Dear colleague,

A film that starts from $N$ randomly placed nuclei per unit area, all growing at once as overlapping hemispheres of radius $R$, has the mean thickness

$$\bar h=R-\frac{\operatorname{Daw}(sR)}{s},\qquad s=\sqrt{\pi N},\tag{1}$$

where $\operatorname{Daw}$ is the Dawson integral. Its islands first join into an unbounded network at $\bar h_c\approx 0.30/\sqrt N$. I derive (1) for you twice, first from the probability that a point in space is empty and then from a balance of the volume gained by the growing surface. I then find the threshold, put in numbers for a model of your W nucleation layer on TiN, and set out what each route assumes.

## The model and the notation

There are three premises.

1. **Placement.** The substrate is the plane $z=0$. The nuclei are points on it, each placed uniformly and independently of the others. I put $M$ of them on a square of area $A$ with periodic edges and let $M$ and $A$ grow without bound at fixed $N=M/A$. The limit is the Poisson point process of density $N$.

2. **Simultaneous start.** All nuclei appear at time $t=0$ with zero size. None appears later, and none moves or dissolves.

3. **Growth.** Each exposed element of the deposit's surface advances along its normal at a common speed $v(t)>0$. Bare substrate gains material by being overgrown from the side and in no other way. Material once deposited stays where it is.

By Huygens' construction, the deposit at time $t$ is then the set of points with $z\ge0$ that lie within the distance

$$R=\int_0^t v(t')\,dt'$$

of at least one nucleus. A region inside two or more hemispheres is filled once and counted once.

Let $\phi(z)$ be the probability, over all placements of the nuclei, that a given point at height $z$ lies in the deposit. Because the placement is uniform, $\phi$ does not depend on the lateral position of the point, and it equals the mean solid fraction of the plane at that height. It vanishes for $z>R$. I define the mean thickness as the mean volume of deposit per unit substrate area, and the coverage $\theta$ as the mean covered fraction of the substrate:

$$\bar h=\int_0^R\phi(z)\,dz,\qquad \theta=\phi(0).\tag{2}$$

Bare patches thus enter the average with zero height. For a solid of uniform density, $\bar h$ is what you obtain by dividing the deposited mass per unit area by that density.

I write $x=sR$ for the reduced radius. Its square, $x^2=\pi NR^2$, is the summed base area of the hemispheres per unit substrate area, with overlaps counted repeatedly. The Dawson integral is defined by

$$\operatorname{Daw}(x)=e^{-x^2}\int_0^x e^{u^2}\,du,\tag{3}$$

and differentiating the product gives

$$\operatorname{Daw}'(x)=1-2x\operatorname{Daw}(x),\qquad \operatorname{Daw}(0)=0.\tag{4}$$

## First derivation: the probability of an empty point

This route looks at the film at one instant and finds $\phi(z)$ slice by slice.

**The chance of an empty region.** Mark a region of area $a$ on the substrate. One nucleus misses it with probability $1-a/A$. The nuclei are independent, so all $M$ miss it with probability $(1-a/A)^M$. With $A=M/N$ the limit is

$$P_0(a)=\lim_{M\to\infty}\left(1-\frac{Na}{M}\right)^M=e^{-Na}.\tag{5}$$

**The region that matters for a given point.** Take a point at height $z$, with $0\le z\le R$. A nucleus at lateral distance $\rho$ from the foot of this point reaches it if $\rho^2+z^2\le R^2$. The point is therefore empty if and only if no nucleus lies in the disc of radius $\sqrt{R^2-z^2}$ centred on its foot. That disc has the area

$$a(z)=\pi\left(R^2-z^2\right).$$

Inserting this area in (5) and taking the complement gives the solid fraction,

$$\phi(z)=1-\exp\left[-s^2\left(R^2-z^2\right)\right].\tag{6}$$

Overlaps of any number of hemispheres are included in (6), since the question was whether at least one nucleus reaches the point. At $z=0$ it gives the coverage,

$$\theta=1-e^{-x^2}.\tag{7}$$

**The sum of the slices.** Put (6) into (2) and take the factor that does not depend on $z$ outside the integral:

$$\bar h=R-e^{-s^2R^2}\int_0^R e^{s^2z^2}\,dz.$$

The substitution $u=sz$ turns this into

$$\bar h=R-\frac1s\,e^{-x^2}\int_0^x e^{u^2}\,du=R-\frac{\operatorname{Daw}(sR)}{s},$$

which is (1).

**The roughness.** If a point lies within $R$ of a nucleus, so does every point vertically below it down to the substrate. The film therefore has no overhangs and is described by a local height $H$, and $\phi(z)$ is the probability that $H$ exceeds $z$. The mean square height follows from the same slices:

$$\langle H^2\rangle=\int_0^R 2z\,\phi(z)\,dz=R^2-\frac{\theta}{s^2}.$$

Subtracting the square of (1) gives the variance $w^2$ of the height, bare patches included:

$$w^2=\frac{2x\operatorname{Daw}(x)-\operatorname{Daw}^2(x)-\theta}{\pi N}.\tag{8}$$

## Second derivation: the volume gained by the growing surface

This route follows the film as $R$ increases. It treats $\phi(z)$ as an unknown function, makes no use of (5) to (8), and finds a differential equation for $\bar h$ itself.

**The volume balance.** Assign each point above the substrate to its nearest nucleus. Points equidistant from two nuclei form planes, which have no volume. A point turns solid when $R$ reaches its distance from its own nucleus. The points that turn solid between $R$ and $R+dR$ therefore lie in the hemispherical shells of thickness $dR$ around the nuclei, in those parts of the shells that no other nucleus has reached first. These are the exposed parts, and no point belongs to two of them. If $S$ is the mean exposed area of deposit per unit substrate area, then

$$\frac{d\bar h}{dR}=S.\tag{9}$$

**The area of one hemisphere, sorted by height.** Measure the polar angle $\vartheta$ from the substrate normal. The band between $\vartheta$ and $\vartheta+d\vartheta$ has circumference $2\pi R\sin\vartheta$ and width $R\,d\vartheta$. It lies at height $z=R\cos\vartheta$ and spans the heights $|dz|=R\sin\vartheta\,d\vartheta$. Its area is

$$2\pi R^2\sin\vartheta\,d\vartheta=2\pi R\,|dz|.\tag{10}$$

This is Archimedes' theorem that equal intervals of height cut equal areas from a sphere.

**The exposed part of a band.** Single out one nucleus and a point on its hemisphere at height $z$. The point is exposed if none of the other $M-1$ hemispheres contains it. By the placement premise, fixing the position of one nucleus leaves the others uniform and independent. They cover the point with the probability that belongs to a film of $M-1$ nuclei. That probability differs from the one for $M$ nuclei by at most $\pi R^2/A$, the largest chance that one added hemisphere covers the point, and this difference vanishes as $A\to\infty$. The point is thus exposed with probability $1-\phi(z)$.

**Closing the equation.** Weight each band (10) with this probability, add the bands, and multiply by the number of nuclei per unit area:

$$S=2\pi NR\int_0^R\left[1-\phi(z)\right]dz.$$

The weight $2\pi R$ is the same at all heights, so the unknown function appears through its plain integral, which by (2) is $\bar h$. Hence

$$S=2\pi NR\left(R-\bar h\right),$$

and (9) becomes a closed linear equation,

$$\frac{d\bar h}{dR}=2s^2R\left(R-\bar h\right),\qquad \bar h(0)=0.\tag{11}$$

**Solving it.** Introduce $g=R-\bar h$, the empty volume per unit area below the level of the island tops. It obeys

$$\frac{dg}{dR}+2s^2R\,g=1,\qquad g(0)=0.$$

Multiplication by $e^{s^2R^2}$ makes the left side a derivative:

$$\frac{d}{dR}\left(e^{s^2R^2}g\right)=e^{s^2R^2}.$$

Integrating from zero and using the initial value gives

$$g=e^{-s^2R^2}\int_0^R e^{s^2R'^2}\,dR'=\frac{\operatorname{Daw}(sR)}{s}.$$

A linear first-order equation with continuous coefficients has one solution for a given initial value, so $\bar h=R-g$ is again (1). The Dawson integral arose in the first route as the integral (3), and here as the solution of the differential equation (4).

**The coverage by the same method.** The base circles have a total length $2\pi NR$ per unit area. By the argument used for the bands, a point on one of them borders bare substrate with probability $1-\theta$. These exposed arcs advance by $dR$, so

$$\frac{d\theta}{dR}=2\pi NR\,(1-\theta),\qquad\theta(0)=0.$$

Separating the variables gives $\ln(1-\theta)=-\pi NR^2$, which is (7). Each route thus supplies both the thickness and the coverage.

**The deposition rate.** Inserting the solution in the expression for $S$, and using $dR/dt=v$, gives

$$S=2x\operatorname{Daw}(x),\qquad \frac{d\bar h}{dt}=vS.\tag{12}$$

The rate at which you would see the mean thickness increase therefore changes with time even when the local speed $v$ is constant.

## Two limits as checks

For small $x$, inserting a power series in (4) gives $\operatorname{Daw}(x)=x-\tfrac23x^3+\tfrac4{15}x^5-\dots$, so that

$$\bar h=\frac23\pi NR^3-\frac4{15}\pi^2N^2R^5+\dots\tag{13}$$

The first term is $N$ times the volume of one hemisphere. By inclusion and exclusion, the second must remove the volume counted twice in overlapping pairs, and this can be computed separately. Two hemispheres whose centres are a distance $\ell\le2R$ apart share half of the lens common to two spheres. The lens consists of two spherical caps of height $R-\ell/2$, so the shared volume is

$$V(\ell)=\frac{\pi}{24}(2R-\ell)^2(4R+\ell).$$

Per unit area there are $\tfrac12N^2\,2\pi\ell\,d\ell$ pairs with separations in $d\ell$, where the factor $\tfrac12$ counts each pair once. Their shared volume adds up to

$$\pi N^2\int_0^{2R}V(\ell)\,\ell\,d\ell=\frac4{15}\pi^2N^2R^5,$$

in agreement with (13).

For large $x$, l'Hôpital's rule applied to the ratio of $\int_0^x e^{u^2}du$ to $e^{x^2}/(2x)$ gives $2x\operatorname{Daw}(x)\to1$. Hence $S\to1$, the area of a flat film, and

$$R-\bar h\sim\frac{1}{2\pi NR}.$$

At constant $v$ the mean thickness starts as $t^3$ and later approaches the line $vt$ from below. A slow start in your thickness curve can thus arise with no delay in nucleation, since the model contains none.

The mean thickness bends from the cubic law of separate hemispheres over to the line $\bar h=R$ of a flat film and stays below both, as the logarithmic plot of $s\bar h$ against $x$ shows for every density of nuclei at once. The percolation threshold, which I place at $x=1.06$ in the next section, falls in the bend, where neither limit will serve. There (1) gives $s\bar h=0.530$, against 0.798 from the cubic law and 1.06 from the flat film.

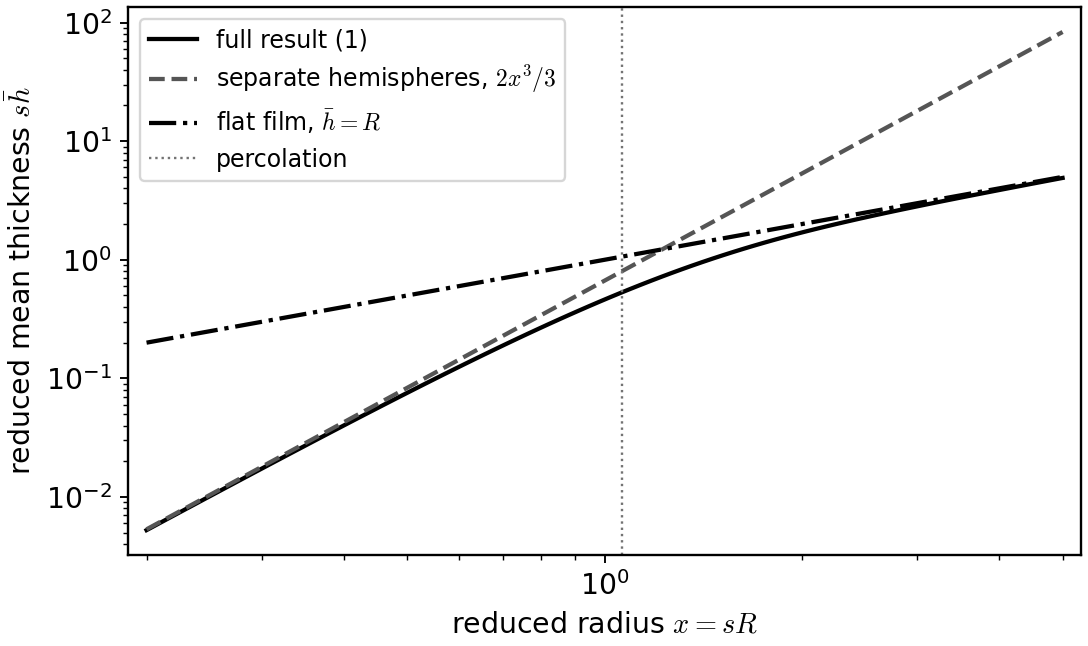

## The percolation threshold

By percolation I mean that the deposit contains a connected cluster of unbounded extent. Paths through the substrate do not count.

Two hemispheres of radius $R$ meet if and only if their centres are at most $2R$ apart. The same condition decides whether their base discs meet. The clusters of hemispheres are therefore the clusters of equal discs placed at random in a plane. Measuring lengths in units of $1/\sqrt N$ turns any such arrangement into one of unit density with discs of radius $R\sqrt N$. The connectivity thus depends on $N$ and $R$ through $x$ alone or, by (7), through the coverage alone.

I take the threshold coverage of randomly placed, equal, overlapping discs as a given input from continuum percolation theory: $\theta_c=0.676$. Neither route derives it. Inverting (7) gives

$$x_c^2=-\ln(1-\theta_c)=1.13,\qquad x_c=1.06,$$

and the radius at the threshold is

$$R_c=\frac{x_c}{\sqrt{\pi N}}=0.599\,/\sqrt N.$$

More generally, eliminating $R$ between (1) and (7) gives a relation between thickness and coverage from which the growth speed and the time have dropped out:

$$\bar h\sqrt N=f(\theta),\qquad f(\theta)=\frac{x-\operatorname{Daw}(x)}{\sqrt\pi},\qquad x=\sqrt{-\ln(1-\theta)}.\tag{14}$$

With $\operatorname{Daw}(x_c)=0.532$, the mean thickness at percolation is

$$\bar h_c=\frac{f(\theta_c)}{\sqrt N}=0.299\,/\sqrt N.\tag{15}$$

To halve this thickness you need four times the density of nuclei. The ratio $\bar h_c/R_c=0.50$ is independent of $N$.

The effect of an error in the given threshold follows from (4) and (7). They give $df/dx=2x\operatorname{Daw}(x)/\sqrt\pi$ and $d\theta/dx=2x(1-\theta)$, so

$$\frac{df}{d\theta}=\frac{\operatorname{Daw}(x)}{\sqrt\pi\,(1-\theta)}.$$

At the threshold this slope is 0.926. A change of 0.001 in $\theta_c$ moves the coefficient in (15) by 9.3 × 10⁻⁴.

Percolation leaves a fraction 0.324 of the substrate bare, and by (7) the bare fraction stays positive at every finite radius. To call the film closed you must therefore choose a tolerance. If you require a coverage of 0.99, (14) gives $\bar h=1.06/\sqrt N$, which is 3.53 times the percolation thickness whatever the density of nuclei.

## Numbers for a model nucleation layer

Let the plane stand for the TiN and the hemispheres for the W. I assume a density of 1.0 × 10¹² nuclei per cm² and a constant growth speed of 0.1 nm/s. Both are parameters of the model, and the numbers below are the model's, with no measured property of either material in them. The length $1/\sqrt N$ is then 10 nm. Equations (7), (1) and (12) give the following stages, of which the third is the threshold.

| Coverage $\theta$ | $R$ (nm) | Time (s) | $\bar h$ (nm) | Exposed area $S$ |
|---|---|---|---|---|
| 0.25 | 3.03 | 30.3 | 0.519 | 0.477 |
| 0.5 | 4.70 | 47.0 | 1.67 | 0.893 |
| 0.676 | 5.99 | 59.9 | 2.99 | 1.13 |
| 0.9 | 8.56 | 85.6 | 6.17 | 1.28 |
| 0.99 | 12.1 | 121 | 10.6 | 1.17 |

The model layer percolates at a mean thickness of 2.99 nm, when its island tops stand at 5.99 nm. Its root-mean-square roughness from (8) is then 2.33 nm. The exposed area at that moment exceeds the substrate area, so by (12) the mean thickness is increasing faster than that of a flat film with the same $v$.

You can also read (14) backwards. One pair of values of coverage and mean thickness gives

$$N=\left[\frac{f(\theta)}{\bar h}\right]^2,\qquad \bar h_c=\bar h\,\frac{f(\theta_c)}{f(\theta)}.$$

As a made-up reading, take a coverage of 0.4 at a mean thickness of 1.2 nm. It implies 8.9 × 10¹¹ nuclei per cm² and percolation at 3.18 nm. If the three premises hold, samples stopped at different times under the same conditions must all return the same $N$. This gives you a test of the model that needs neither the growth speed nor a count of islands that have already merged.

## What each route assumes

**The first route** needs the probability (5) that a disc contains no nucleus, and the shape of the deposit at the instant considered. Time does not enter it. Any history that ends in equal hemispheres around independently placed centres gives the same $\bar h$, whether or not the surface advanced along its normal on the way.

The spherical shape entered through the slice area $a(z)$ and nowhere else, so this route extends to other shapes. Take half-spheroids of base radius $R$ and height $\kappa R$. Their slice area is $\pi(R^2-z^2/\kappa^2)$, and the substitution $z=\kappa z'$ shows that the mean thickness is $\kappa$ times (1). Their base discs are unchanged, and so are the coverage and the threshold radius. The percolation thickness becomes $\kappa\bar h_c$. The coefficient in (15) therefore belongs to hemispheres, and finding the threshold at the expected coverage would not confirm that shape.

**The second route** does without the probability of an empty region and needs three other things. The balance (9) requires that all exposed surface advance by the same normal distance $dR$. The exposure probability $1-\phi(z)$ requires that the other nuclei, seen from one nucleus, be distributed as they are when seen from an arbitrary point. The closure (11) requires that the area of the islands be spread evenly over the heights from $0$ to $R$, which (10) guarantees for hemispheres of one radius. In return this route gives the exposed area and the deposition rate without finding the distribution of heights.

**The simultaneous start** is used by both, and dropping it affects them differently. Suppose that $v$ is constant and that new centres land uniformly on the whole plane at a constant rate. There are then $J\,dr$ centres per unit area with radii in $dr$, for $0<r<R$, where $J$ is the rate per unit area divided by $v$. A centre that lands on covered ground stays inside an older hemisphere, because both grow at the same speed, so counting it changes nothing. In the first route the probabilities (5) for the independent classes of radius multiply, and the exponent in (6) is replaced by

$$-J\int_z^R\pi\left(r^2-z^2\right)dr=-\frac{\pi J}{3}(R-z)^2(R+2z).$$

The thickness is still a single integral over slices, with a different integrand. In the second route the area per unit height and unit substrate area becomes $J\int_z^R2\pi r\,dr=\pi J(R^2-z^2)$. This weight depends on $z$, so the step that turned the integral over $\phi$ into $\bar h$ is lost. The discs are also unequal now, so the given $\theta_c$, which refers to equal discs, no longer follows from the premises.

**Independent placement** is likewise common to both. It gives (5) in the first route and the exposure probability in the second. The two derivations are independent in method, but their agreement is no evidence that your nuclei are placed independently. A square lattice of nuclei with the same density shows what depends on this premise. Its hemispheres stay apart until $R=1/(2\sqrt N)$. Up to that radius the solid fraction is $\pi N(R^2-z^2)$ in place of (6), and the exposed area is $2\pi NR^2$ in place of $2\pi NR(R-\bar h)$, so each route changes at the step where it used independence. At contact the whole lattice connects, with

$$\theta=\frac\pi4=0.785,\qquad \bar h=\frac{\pi}{12\sqrt N}=0.262\,/\sqrt N.$$

The ordered film connects at a higher coverage and yet at a smaller mean thickness than the random one. The density of nuclei by itself therefore does not fix the percolation thickness. Equation (1) holds at every radius under the three premises of independent placement, simultaneous start and uniform normal growth without rearrangement, and (15) holds under those premises together with the given threshold coverage of equal discs.